\section*{Empty-channel potential of a p-channel buried CCD}

I want the electrostatic potential at the bottom of the empty hole channel as a function of gate voltage. The channel is a boron-doped layer on n-type silicon. I take the depth $w$ of the depleted substrate as the working variable, express the channel potential through it, and then fix $w$ from the gate voltage.

\subsection*{Premises and sign conventions}

The coordinate $x$ starts at the interface between gate insulator and silicon and increases into the silicon. All quantities depend on $x$ alone. My premises are these.

\begin{enumerate}
\item The layer $0<x<d$ has a uniform net density $N_A$ of ionised acceptors, that is, boron minus background donors. The substrate $x>d$ has a uniform density $N_D$ of ionised donors. Both have the permittivity $\varepsilon_s$.
\item The channel is empty: it holds no signal holes. Mobile charge is neglected for $0<x<d+w$, and the silicon beyond $x=d+w$ is neutral and field-free (depletion approximation).
\item The gate insulator has capacitance $C_{ox}$ per area and no charge in its volume. A fixed sheet charge $Q_f$ per area may sit at $x=0$. There is no sheet charge at $x=d$ or at $x=d+w$.
\item The gate voltage $V_G$ is measured from the substrate contact, and the electrostatic potential $\phi(x)$ is zero in the neutral substrate.
\end{enumerate}

A hole has potential energy $q\phi$, with $q>0$, so holes collect where $\phi$ is lowest. To work with a maximum I define
\begin{equation}
\psi(x)=-\phi(x).
\end{equation}
The channel then lies at the maximum $\psi_m$ of $\psi$, and the channel potential itself is $\phi_{min}=-\psi_m$.

\subsection*{Step 1: the substrate}

Poisson's equation reads $\phi''=-\rho/\varepsilon_s$, hence $\psi''=\rho/\varepsilon_s$. The charge density is $-qN_A$ in the layer and $+qN_D$ in the depleted substrate:
\begin{equation}
\psi''=
\begin{cases}
-qN_A/\varepsilon_s, & 0<x<d,\\
+qN_D/\varepsilon_s, & d<x<d+w.
\end{cases}
\label{poisson}
\end{equation}
At the depletion edge both $\psi$ and $\psi'$ vanish, because the neutral substrate is at zero potential and has no field. Two integrations from that edge give
\begin{equation}
\psi(x)=\frac{qN_D}{2\varepsilon_s}(d+w-x)^2,\qquad d\le x\le d+w.
\end{equation}
At the junction this means
\begin{equation}
\psi(d)=\frac{qN_Dw^2}{2\varepsilon_s},\qquad
\psi'(d)=-\frac{qN_Dw}{\varepsilon_s}.
\label{junction}
\end{equation}

\subsection*{Step 2: the maximum inside the layer}

The permittivity is the same on both sides of the junction and there is no sheet charge there, so $\psi$ and $\psi'$ are continuous at $x=d$. Integrating the first line of (\ref{poisson}) from $x$ to $d$ gives
\begin{equation}
\psi'(x)=-\frac{qN_Dw}{\varepsilon_s}+\frac{qN_A}{\varepsilon_s}(d-x),
\qquad 0\le x\le d.
\label{slope}
\end{equation}
The slope vanishes at a distance $\ell$ above the junction, where
\begin{equation}
\ell=\frac{N_D}{N_A}\,w,\qquad x_m=d-\ell.
\label{ell}
\end{equation}
This is charge balance: the acceptors between $x_m$ and $d$ compensate all depleted donors in the substrate. I require $0<\ell<d$, so that $x_m$ lies inside the layer. Since $\psi''<0$ in the layer, $x_m$ is a maximum there. In the depleted substrate $\psi'<0$, so no higher value occurs below the junction.

A second integration of (\ref{slope}) gives the profile
\begin{equation}
\psi(x)=\frac{qN_Dw^2}{2\varepsilon_s}
+\frac{qN_Dw}{\varepsilon_s}(d-x)
-\frac{qN_A}{2\varepsilon_s}(d-x)^2 .
\label{profile}
\end{equation}
I set $d-x=\ell$ and use $N_Dw=N_A\ell$ in the middle term. The last two terms combine to $qN_A\ell^2/(2\varepsilon_s)$, so
\begin{equation}
\psi_m=\frac{qN_Dw^2}{2\varepsilon_s}+\frac{qN_A\ell^2}{2\varepsilon_s}
=\frac{qN_Dw^2}{2\varepsilon_s}\left(1+\frac{N_D}{N_A}\right).
\label{psim}
\end{equation}
The first contribution is the potential change across the depleted substrate, and the second is the change between junction and channel.

\subsection*{Step 3: the gate condition}

Between the surface and $x_m$ the curvature is constant and the slope ends at zero. Therefore
\begin{equation}
\psi(0)=\psi_m-\frac{qN_Ax_m^2}{2\varepsilon_s},\qquad
\psi'(0)=\frac{qN_Ax_m}{\varepsilon_s}.
\label{surface}
\end{equation}
The electric field is $-\phi'=\psi'$, so the displacement just inside the silicon is $\varepsilon_s\psi'(0)=qN_Ax_m$, pointing away from the gate. Gauss's law at the interface gives the displacement in the insulator as $qN_Ax_m-Q_f$. The potential drop from gate to silicon surface is this displacement divided by $C_{ox}$.

Let $\Phi_{ms}$ be the work function of the gate minus that of the neutral n-substrate, divided by $q$. Adding the potential differences from substrate to gate yields
\begin{equation}
V_G=\Phi_{ms}+\phi(0)+\frac{qN_Ax_m-Q_f}{C_{ox}} .
\end{equation}
I collect the constant terms in the flat-band voltage, which is thereby referred to the substrate and not to the boron layer:
\begin{equation}
V_{FB}=\Phi_{ms}-\frac{Q_f}{C_{ox}} .
\end{equation}
With $\phi(0)=-\psi(0)$ and (\ref{surface}), the gate condition becomes
\begin{equation}
V_{FB}-V_G=\psi_m-qN_A(d-\ell)
\left[\frac{d-\ell}{2\varepsilon_s}+\frac{1}{C_{ox}}\right].
\label{gate}
\end{equation}
Equations (\ref{ell}), (\ref{psim}) and (\ref{gate}) determine the empty-channel potential.

\subsection*{Step 4: solving for the depletion depth}

I abbreviate
\begin{equation}
U=V_{FB}-V_G,\qquad t=\frac{\varepsilon_s}{C_{ox}},
\end{equation}
where $t$ is the thickness of silicon that has the capacitance of the insulator. Multiplying (\ref{gate}) by $2\varepsilon_s/(qN_A)$ and writing $r=N_D/N_A$ gives
\begin{equation}
\frac{2\varepsilon_sU}{qN_A}
=r(1+r)w^2-(d-rw)^2-2t(d-rw).
\end{equation}
The terms in $r^2w^2$ cancel, leaving
\begin{equation}
\frac{2\varepsilon_sU}{qN_A}
=rw^2+2r(d+t)w-d(d+2t).
\end{equation}
Restoring the densities,
\begin{equation}
U=\frac{qN_D}{2\varepsilon_s}\left[w^2+2(d+t)w\right]
-\frac{qN_A}{2\varepsilon_s}\,d(d+2t).
\label{uw}
\end{equation}
This is a quadratic equation for $w$. The right-hand side increases strictly with $w$ for $w\ge0$, so there is at most one positive solution, and it belongs to the positive square root:
\begin{equation}
w=-(d+t)+\sqrt{(d+t)^2+\frac{N_A}{N_D}\,d(d+2t)
+\frac{2\varepsilon_s(V_{FB}-V_G)}{qN_D}} .
\label{w}
\end{equation}
Inserting (\ref{w}) in (\ref{psim}) gives $\phi_{min}=-\psi_m$ explicitly.

The same monotonic relation gives the permitted gate voltages. At $w=0$ the substrate depletion disappears. At $w=dN_A/N_D$ the distance $\ell$ equals $d$, and the maximum reaches the insulator. Evaluating (\ref{uw}) at these two ends gives
\begin{equation}
-\frac{qN_A}{2\varepsilon_s}d(d+2t)
<V_{FB}-V_G<
\frac{qN_Ad^2}{2\varepsilon_s}\left(1+\frac{N_A}{N_D}\right).
\label{window}
\end{equation}
Within this interval the electrostatic solution has $w>0$ and a maximum at $0<x_m<d$. The absence of mobile charge remains a separate premise.

\subsection*{A check through the moment of the charge}

I can recover (\ref{uw}) without locating the maximum. Let $D(x)$ be the displacement in the silicon. It vanishes at $x=d+w$, hence
\begin{equation}
D(x)=-\int_x^{d+w}\rho(y)\,dy .
\end{equation}
The surface potential is the integral of $D/\varepsilon_s$ from $0$ to $d+w$, and the part of the insulator drop caused by the silicon charge is $tD(0)/\varepsilon_s$. Exchanging the order of integration gives
\begin{equation}
V_G-V_{FB}=-\frac{1}{\varepsilon_s}\int_0^{d+w}(x+t)\rho(x)\,dx .
\end{equation}
Each charge is weighted by its distance from the gate, with the insulator counted as the silicon thickness $t$. For the two uniform charge densities this becomes
\begin{equation}
U=\frac{q}{\varepsilon_s}\left[
N_D\int_d^{d+w}(x+t)\,dx-N_A\int_0^d(x+t)\,dx\right],
\end{equation}
and the elementary integrals reproduce (\ref{uw}). This confirms both the cancellation of $r^2w^2$ and the sign of the insulator term.

\subsection*{Response to the gate}

I also want the shift of the channel potential when the gate voltage changes at fixed doping and fixed $V_{FB}$. From (\ref{psim}) and (\ref{uw}),
\begin{equation}
\frac{d\psi_m}{dw}=\frac{qN_D}{\varepsilon_s}(w+\ell),\qquad
\frac{dU}{dw}=\frac{qN_D}{\varepsilon_s}(w+d+t).
\end{equation}
Since $\phi_{min}=-\psi_m$ and $dU=-dV_G$, the ratio is
\begin{equation}
\frac{d\phi_{min}}{dV_G}=\frac{w+\ell}{w+d+t}.
\label{response}
\end{equation}
The denominator is the sum of $w+\ell$, the distance from channel to depletion edge, and $x_m+t$, the equivalent distance from gate to channel. Equation (\ref{response}) is therefore the division of a voltage between two capacitors in series, $\varepsilon_s/(x_m+t)$ on the gate side and $\varepsilon_s/(w+\ell)$ on the substrate side. The response lies between zero and one because $x_m+t>0$.

\subsection*{The opposite polarity}

For an n-layer of donor density $N_d$ on a p-substrate of acceptor density $N_a$, all space charges change sign. The potential $\phi$ then obeys the equations derived for $\psi$. With substrate depletion depth $x_p$ and $x_n=N_ax_p/N_d$, the result is
\begin{equation}
\phi_{max}=\frac{qN_ax_p^2}{2\varepsilon_s}
\left(1+\frac{N_a}{N_d}\right),
\end{equation}
\begin{equation}
V_G-V_{FB}=\phi_{max}-qN_d(d-x_n)
\left[\frac{d-x_n}{2\varepsilon_s}+\frac{1}{C_{ox}}\right].
\end{equation}
Here $V_{FB}$ is formed with the work function of the p-substrate. The electron channel is a potential maximum, while the hole channel is a potential minimum.

\subsection*{Numerical illustration: boron layer on n-silicon}

I take a model p-channel device at $300$ K with net acceptor density $N_A=10^{16}\ \mathrm{cm^{-3}}$, layer depth $d=1000$ nm and substrate donor density $N_D=5 \times 10^{14}\ \mathrm{cm^{-3}}$. The gate insulator is $100$ nm thick and has an assumed relative permittivity of $4$. The gate is set to $V_{FB}-V_G=3$ V, so it is negative relative to flat band. For silicon I use the static dielectric constant $11.7$ (compiled value, Ioffe Institute).

The equivalent insulator thickness is $t=292$ nm. The interval (\ref{window}) runs from $-12.3$ V to $162$ V and contains the chosen value of $V_{FB}-V_G$. Equation (\ref{w}) gives
\begin{equation}
w=5.12\ \mu\mathrm{m},\qquad
\ell=256\ \mathrm{nm},\qquad
x_m=744\ \mathrm{nm}.
\end{equation}
The channel thus lies inside the boron layer. Its potential relative to the neutral substrate follows from (\ref{psim}):
\begin{equation}
\phi_{min}=-\psi_m=-10.6\ \mathrm{V}.
\end{equation}

As a check of the gate condition, (\ref{surface}) gives $\psi(0)=6.37$ V, and the insulator term $qN_Ax_m/C_{ox}$ is $3.37$ V. Their difference returns the chosen $V_{FB}-V_G$.

I also check that electrons from the substrate do not fill the surface. If they are in equilibrium with the substrate and obey Boltzmann statistics, their density is $N_D\exp(-q\psi/k_BT)$. At the surface $q\psi(0)/k_BT=246$, so their density there is below $N_D$ by the exponential of this number.

Finally, (\ref{response}) gives $d\phi_{min}/dV_G=0.838$. In this model, a small change of the gate voltage by $\delta V_G$ moves the empty-channel potential by $0.838\,\delta V_G$ in the same direction.

The empty-channel potential $\phi_{min}$ falls as the gate is made more negative, and it stays below the surface potential $\phi(0)$, although the gap between them narrows. Both are plotted against $V_{FB}-V_G$ for the model device, with $N_A=10^{16}\ \mathrm{cm^{-3}}$, $N_D=5 \times 10^{14}\ \mathrm{cm^{-3}}$, $d=1000$ nm and a gate insulator of thickness $100$ nm and relative permittivity $4$ held fixed.

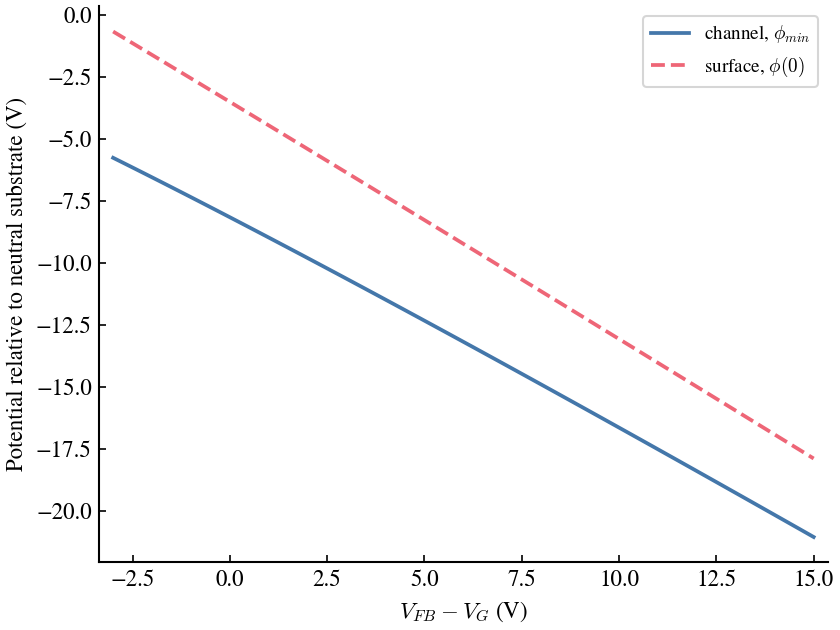

